# Cooling window and coefficient of performance of a three-level absorption refrigerator

## Problem

A superconducting qutrit has levels $|0\rangle,|1\rangle,|2\rangle$ with energies $0,\ \hbar\omega_c,\ \hbar\omega_h$, where $\omega_h=\omega_c+\omega_w$ and $\omega_c,\omega_w>0$. Each transition is resonant with one resonator, and each resonator is damped by its own thermal reservoir.

| Reservoir $\alpha$ | Temperature | Frequency | Lowering operator |
|---|---|---|---|
| cold, $c$ | $T_c$ | $\omega_c$ | $\sigma_c=\lvert 0\rangle\langle 1\rvert$ |
| work, $w$ | $T_w$ | $\omega_w$ | $\sigma_w=\lvert 1\rangle\langle 2\rvert$ |
| hot, $h$ | $T_h$ | $\omega_h$ | $\sigma_h=\lvert 0\rangle\langle 2\rvert$ |

The temperatures obey $T_w>T_h>T_c>0$, and no time-dependent drive acts. Find (a) the equations for the populations, (b) the steady state, (c) the heat currents and the coefficient of performance, (d) the condition for cooling, and (e) the cooling power on approach to the Carnot value. Then (f) evaluate the results for a model circuit.

## Premises and conventions

**P1. Coupling.** With $H_q=\hbar\omega_c|1\rangle\langle1|+\hbar\omega_h|2\rangle\langle2|$ and resonator annihilation operators $a_\alpha$, the Hamiltonian is

$$H=H_q+\sum_\alpha\hbar\omega_\alpha a_\alpha^\dagger a_\alpha+\sum_\alpha\hbar g_\alpha\left(\sigma_\alpha^\dagger a_\alpha+\sigma_\alpha a_\alpha^\dagger\right),\qquad g_\alpha>0 .$$

Each resonator thus acts on its own transition, in rotating-wave form. The model contains no other decay channel of the qutrit and no direct heat path between the reservoirs.

**P2. Reservoirs.** The reservoirs are independent. Each gives its resonator Markovian damping, with energy decay rate $\kappa_\alpha$, towards the thermal state of occupation

$$n_\alpha=\frac{1}{e^{x_\alpha}-1},\qquad x_\alpha=\beta_\alpha\hbar\omega_\alpha,\qquad \beta_\alpha=\frac{1}{k_BT_\alpha}.$$

The order of the temperatures means $\beta_c>\beta_h>\beta_w>0$.

**P3. Weak coupling.** The qutrit is treated to second order in $g_\alpha$, in the Born–Markov approximation, with the damped resonators as its baths. Every $g_\alpha\sqrt{n_\alpha+1}$ is taken small compared with every linewidth. The linewidths are taken small compared with the three frequencies, their differences and $k_BT_\alpha/\hbar$.

**P4. Signs.** The heat current $\dot Q_\alpha$ drawn from reservoir $\alpha$ is the rate at which its resonator delivers energy to the qutrit. Cooling means $\dot Q_c>0$. The coefficient of performance is $\varepsilon=\dot Q_c/\dot Q_w$.

The results below hold under P1–P4.

## Solution

### (a) Rates and population equations

The amplitude of a resonator decays at half its energy decay rate. By P2 and the quantum regression theorem, its stationary correlation functions are therefore (index $\alpha$ suppressed)

$$\langle a(t)a^\dagger(0)\rangle=(n+1)\,e^{-i\omega t-\kappa|t|/2},\qquad \langle a^\dagger(t)a(0)\rangle=n\,e^{i\omega t-\kappa|t|/2}.$$

By P3, the golden rule gives the downward rate $d$ and the upward rate $u$ of a transition of frequency $\Omega$ as Fourier transforms of these functions:

$$d=g^2\int_{-\infty}^{\infty}e^{i\Omega t}\langle a(t)a^\dagger(0)\rangle\,dt=\frac{g^2\kappa\,(n+1)}{(\Omega-\omega)^2+\kappa^2/4},$$

$$u=g^2\int_{-\infty}^{\infty}e^{-i\Omega t}\langle a^\dagger(t)a(0)\rangle\,dt=\frac{g^2\kappa\,n}{(\Omega-\omega)^2+\kappa^2/4}.$$

At resonance, $\Omega=\omega$, these become

$$d_\alpha=\Gamma_\alpha(n_\alpha+1),\qquad u_\alpha=\Gamma_\alpha n_\alpha,\qquad \Gamma_\alpha=\frac{4g_\alpha^2}{\kappa_\alpha}. \tag{1}$$

Since $n_\alpha+1=n_\alpha e^{x_\alpha}$, each pair of rates obeys detailed balance at the temperature of its own reservoir:

$$\frac{u_\alpha}{d_\alpha}=e^{-x_\alpha}. \tag{2}$$

Independent baths have no cross-correlations, so their contributions to the master equation add:

$$\dot\rho=-\frac{i}{\hbar}[H_q,\rho]+\sum_\alpha\mathcal L_\alpha\rho,\qquad \mathcal L_\alpha=d_\alpha\mathcal D[\sigma_\alpha]+u_\alpha\mathcal D[\sigma_\alpha^\dagger],$$

where $\mathcal D[X]\rho=X\rho X^\dagger-\tfrac12(X^\dagger X\rho+\rho X^\dagger X)$. Every jump operator has the form $X=|i\rangle\langle j|$, for which

$$\mathcal D[X]\rho=\rho_{jj}|i\rangle\langle i|-\tfrac12\big(|j\rangle\langle j|\rho+\rho|j\rangle\langle j|\big).$$

This term moves population from $j$ to $i$ and damps the off-diagonal elements in row and column $j$. The commutator with the diagonal $H_q$ has no diagonal elements. Hence the coherences decay, and the populations $p_i=\rho_{ii}$ obey closed equations.

Define the net probability currents along the cycle $0\to1\to2\to0$:

$$J_c=u_cp_0-d_cp_1,\qquad J_w=u_wp_1-d_wp_2,\qquad J_h=d_hp_2-u_hp_0. \tag{3}$$

The population equations are then

$$\dot p_0=J_h-J_c,\qquad \dot p_1=J_c-J_w,\qquad \dot p_2=J_w-J_h. \tag{4}$$

### (b) Steady state

By (4), the populations are stationary if and only if the three currents share one value, $J_c=J_w=J_h\equiv J$. To find it, write (4) as $\dot{\mathbf p}=M\mathbf p$ with

$$M=\begin{pmatrix}-(u_c+u_h)&d_c&d_h\\ u_c&-(d_c+u_w)&d_w\\ u_h&u_w&-(d_w+d_h)\end{pmatrix}.$$

Let $m_i$ be the minor obtained by deleting the row and column of level $i$:

$$\begin{aligned}m_0&=d_cd_w+d_cd_h+u_wd_h,\\ m_1&=u_cd_w+u_cd_h+u_hd_w,\\ m_2&=u_cu_w+u_hu_w+u_hd_c.\end{aligned}$$

All three are positive. Put $D=m_0+m_1+m_2$ and try the normalised distribution

$$p_i=\frac{m_i}{D}. \tag{5}$$

Insert it in (3). The terms $u_cd_c(d_w+d_h)$ cancel in $DJ_c$, the terms $u_wd_w(u_c+u_h)$ cancel in $DJ_w$, and the terms $u_hd_h(d_c+u_w)$ cancel in $DJ_h$. The same remainder is left in each case, so (5) is stationary, with

$$J=\frac{u_cu_wd_h-d_cd_wu_h}{D}. \tag{6}$$

The numerator is the product of the rates around the cycle $0\to1\to2\to0$ minus the product for the reversed cycle.

The columns of $M$ sum to zero, so $\det M=0$. Its trace is $-R$, where $R$ is the sum of the six rates, and its principal minors of order two sum to $D$. Therefore

$$\det(\lambda\mathbb 1-M)=\lambda\,(\lambda^2+R\lambda+D).$$

The two non-zero eigenvalues have the negative sum $-R$ and the positive product $D$, so both have negative real parts. The steady state (5) is thus unique, and every initial state relaxes to it.

Substituting (1) in (6) expresses the current through the occupations:

$$J=\frac{\Gamma_c\Gamma_w\Gamma_h}{D}\,\big[n_cn_w-n_h(1+n_c+n_w)\big], \tag{7}$$

$$\begin{aligned}D={}&\Gamma_c\Gamma_w(1+2n_c+n_w+3n_cn_w)+\Gamma_c\Gamma_h(1+2n_c+2n_h+3n_cn_h)\\&+\Gamma_w\Gamma_h(n_w+n_h+3n_wn_h).\end{aligned}$$

### (c) Heat currents and coefficient of performance

By P4, $\dot Q_\alpha=\mathrm{Tr}(H_q\mathcal L_\alpha\rho)$. The cold bath transfers population from $0$ to $1$ at the net rate $J_c$, and each transfer adds the energy $\hbar\omega_c$. The work bath transfers it from $1$ to $2$ at the rate $J_w$, adding $\hbar\omega_w$. The hot bath transfers it from $2$ to $0$ at the rate $J_h$, removing $\hbar\omega_h$. In the steady state,

$$\dot Q_c=\hbar\omega_cJ,\qquad \dot Q_w=\hbar\omega_wJ,\qquad \dot Q_h=-\hbar\omega_hJ. \tag{8}$$

Their sum is $\hbar(\omega_c+\omega_w-\omega_h)J=0$, which is the first law. For $J\neq0$ the common factor cancels from the ratios:

$$\dot Q_c:\dot Q_w:(-\dot Q_h)=\omega_c:\omega_w:\omega_h,\qquad \boxed{\varepsilon=\frac{\omega_c}{\omega_w}} \tag{9}$$

The coefficient of performance is therefore independent of the temperatures and of the couplings.

### (d) Cooling window

By (8), cooling is equivalent to $J>0$. Define the affinity $\mathcal A$ as the logarithm of the ratio of the two rate products in (6). Detailed balance (2) gives

$$\mathcal A\equiv\ln\frac{u_cu_wd_h}{d_cd_wu_h}=x_h-x_c-x_w,$$

and (6) becomes

$$J=\frac{d_cd_wu_h}{D}\left(e^{\mathcal A}-1\right)=\frac{u_cu_wd_h}{D}\left(1-e^{-\mathcal A}\right). \tag{10}$$

The prefactors are positive, so $J$ has the sign of $\mathcal A$. Eliminating $\omega_h=\omega_c+\omega_w$ gives

$$\mathcal A=\hbar\omega_w(\beta_h-\beta_w)-\hbar\omega_c(\beta_c-\beta_h)=\hbar\omega_w(\beta_c-\beta_h)(\varepsilon_C-\varepsilon), \tag{11}$$

where $\varepsilon$ stands for $\omega_c/\omega_w$ and

$$\varepsilon_C\equiv\frac{\beta_h-\beta_w}{\beta_c-\beta_h}=\left(1-\frac{T_h}{T_w}\right)\frac{T_c}{T_h-T_c}>0. \tag{12}$$

Because $\beta_c>\beta_h$, the qutrit cools the cold reservoir if and only if

$$\boxed{\frac{\omega_c}{\omega_w}<\frac{\beta_h-\beta_w}{\beta_c-\beta_h}} \tag{13}$$

This window contains none of the $\Gamma_\alpha$: they set the size of the current and leave its sign unchanged. At fixed $\omega_w$ and fixed temperatures, the window is $\omega_c<\varepsilon_C\,\omega_w$. At fixed frequencies, solving $\mathcal A>0$ for $T_c$ gives

$$T_c>T_{\min}=\frac{\omega_c}{\omega_h/T_h-\omega_w/T_w}. \tag{14}$$

The denominator equals $\omega_c/T_h+\omega_w(1/T_h-1/T_w)$, which exceeds $\omega_c/T_h$, so $0<T_{\min}<T_h$. For $T_c<T_{\min}$ the current $J$ is negative: all three heat currents reverse, and the cold reservoir is heated.

### (e) Carnot value and vanishing power

In a steady state the entropy of the machine is constant, while that of reservoir $\alpha$ changes at the rate $-\dot Q_\alpha/T_\alpha$. With the first law, $\dot Q_h=-\dot Q_c-\dot Q_w$, the total entropy production is

$$\dot S=-k_B\sum_\alpha\beta_\alpha\dot Q_\alpha=k_B\left[(\beta_h-\beta_w)\dot Q_w-(\beta_c-\beta_h)\dot Q_c\right]. \tag{15}$$

This step uses no property of the qutrit. For any undriven steady machine between these reservoirs with $\dot Q_w>0$, the second law $\dot S\ge0$ thus requires $\dot Q_c/\dot Q_w\le\varepsilon_C$, with equality for reversible operation. This identifies $\varepsilon_C$ as the Carnot value.

For the qutrit, inserting (8) in (15) and using (11) gives

$$\dot S=k_BJ\mathcal A\ge0. \tag{16}$$

The inequality follows from (10), since $J$ and $\mathcal A$ have the same sign. The model therefore obeys the second law both inside and outside the window.

Inside the window, $\mathcal A>0$ implies $1-e^{-\mathcal A}<\mathcal A$. Also $D>u_wd_h$, because $u_wd_h$ is one of the positive terms of $D$. The second form of (10) then gives $J<u_c\mathcal A$, and with (1), (8) and (11),

$$0<\dot Q_c<\hbar^2\omega_c\omega_w(\beta_c-\beta_h)\,\Gamma_cn_c\,(\varepsilon_C-\varepsilon). \tag{17}$$

At finite $\Gamma_c$, the cooling power thus tends to zero as $\varepsilon\to\varepsilon_C$. Expanding (10) about the edge of the window gives the linear response

$$J=L\mathcal A+O(\mathcal A^2),\qquad \dot S=k_BL\mathcal A^2+O(\mathcal A^3),\qquad L=\left.\frac{d_cd_wu_h}{D}\right|_{\mathcal A=0}.$$

The heat currents vanish linearly in $\varepsilon_C-\varepsilon$ and the entropy production quadratically, so the entropy produced per unit of extracted heat tends to zero. At the edge itself $J=0$, and each transition is in detailed balance with its own reservoir. **The Carnot value is reached as the limit of $\dot Q_c/\dot Q_w$ at zero cooling power.**

### (f) Numerical illustration

Take a model circuit with the assumed frequencies $\omega_c/2\pi$ = 3 GHz and $\omega_w/2\pi$ = 5 GHz, so that $\omega_h/2\pi$ = 8 GHz. All three resonators have the assumed coupling $g/2\pi$ = 1 MHz and the assumed linewidth $\kappa/2\pi$ = 20 MHz. The reservoirs are held at $T_c$ = 40 mK, $T_h$ = 60 mK and $T_w$ = 300 mK. The results are those of this model.

Equation (1) gives the common rate $\Gamma$ = 1.26 × 10⁶ s⁻¹, and P2 gives the occupations:

| Reservoir | $x_\alpha$ | $n_\alpha$ |
|---|---|---|
| cold | 3.60 | 0.0281 |
| work | 0.800 | 0.816 |
| hot | 6.40 | 0.00167 |

The largest ratios of each kind in P3 are $g\sqrt{n_w+1}/\kappa$ = 0.067, $\kappa/(\omega_w-\omega_c)$ = 0.010 and $\hbar\kappa/k_BT_c$ = 0.024, each below a tenth.

By (9) and (12), $\varepsilon$ = 0.600 and $\varepsilon_C$ = 1.60. Condition (13) is met, with affinity $\mathcal A$ = 2.00. The populations (5) are $p_0$ = 0.972, $p_1$ = 0.0215 and $p_2$ = 0.00680. For equal $\Gamma_\alpha$, equation (7) reduces to

$$J=\Gamma\,\frac{n_cn_w-n_h(1+n_c+n_w)}{2+4n_c+2n_w+3n_h+3(n_cn_w+n_cn_h+n_wn_h)},$$

which gives $J$ = 6530 s⁻¹. By (8), the heat currents are

- $\dot Q_c$ = 1.30 × 10⁻²⁰ W,
- $\dot Q_w$ = 2.16 × 10⁻²⁰ W,
- $\dot Q_h$ = −3.46 × 10⁻²⁰ W.

The entropy production (16) is $\dot S$ = 1.80 × 10⁻¹⁹ W/K, and (14) gives $T_{\min}$ = 25.7 mK. Lowering $T_c$ with the circuit, $T_h$ and $T_w$ unchanged leaves $\omega_c/\omega_w$ fixed and gives:

| $T_c$ (mK) | $\varepsilon_C$ | $\mathcal A$ | $\dot Q_c$ (W) |
|---|---|---|---|
| 40 | 1.60 | 2.00 | 1.30 × 10⁻²⁰ |
| 30 | 0.800 | 0.800 | 2.53 × 10⁻²¹ |
| 26 | 0.612 | 0.0615 | 1.31 × 10⁻²² |
| 25.7 | 0.600 | 0 | 0 |
| 20 | 0.400 | −1.60 | −1.66 × 10⁻²¹ |

Through the first four rows, $\varepsilon_C$ falls to $\omega_c/\omega_w$ and the cooling power falls to zero. In the last row $\omega_c/\omega_w>\varepsilon_C$, so the circuit is outside the window and heats the cold reservoir.

The heat currents (8) are plotted against $T_c$ for the same circuit, with $T_h$ = 60 mK and $T_w$ = 300 mK held fixed. All three pass through zero together at $T_{\min}$ = 25.7 mK, where $\varepsilon_C=\omega_c/\omega_w$, and the qutrit cools only above this temperature. On both sides they keep the ratios (9), so $\dot Q_c/\dot Q_w$ stays at 0.600 while the cooling power falls to zero at the edge of the window.

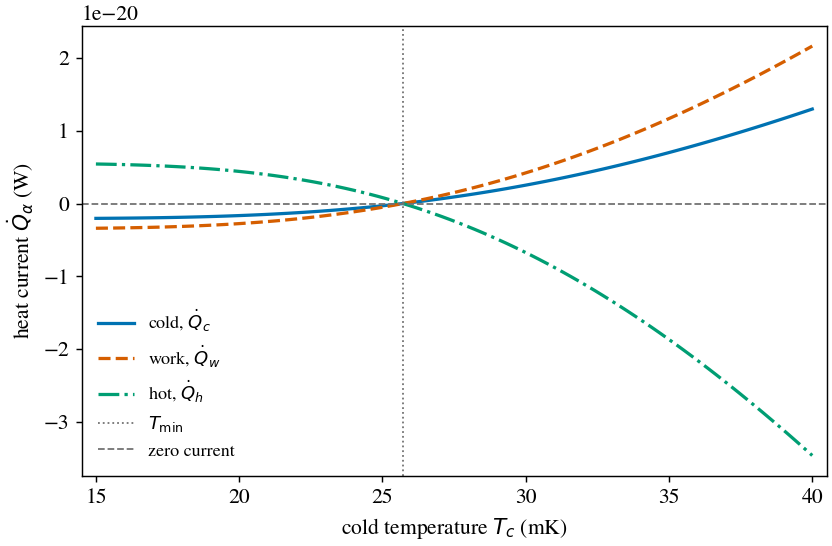

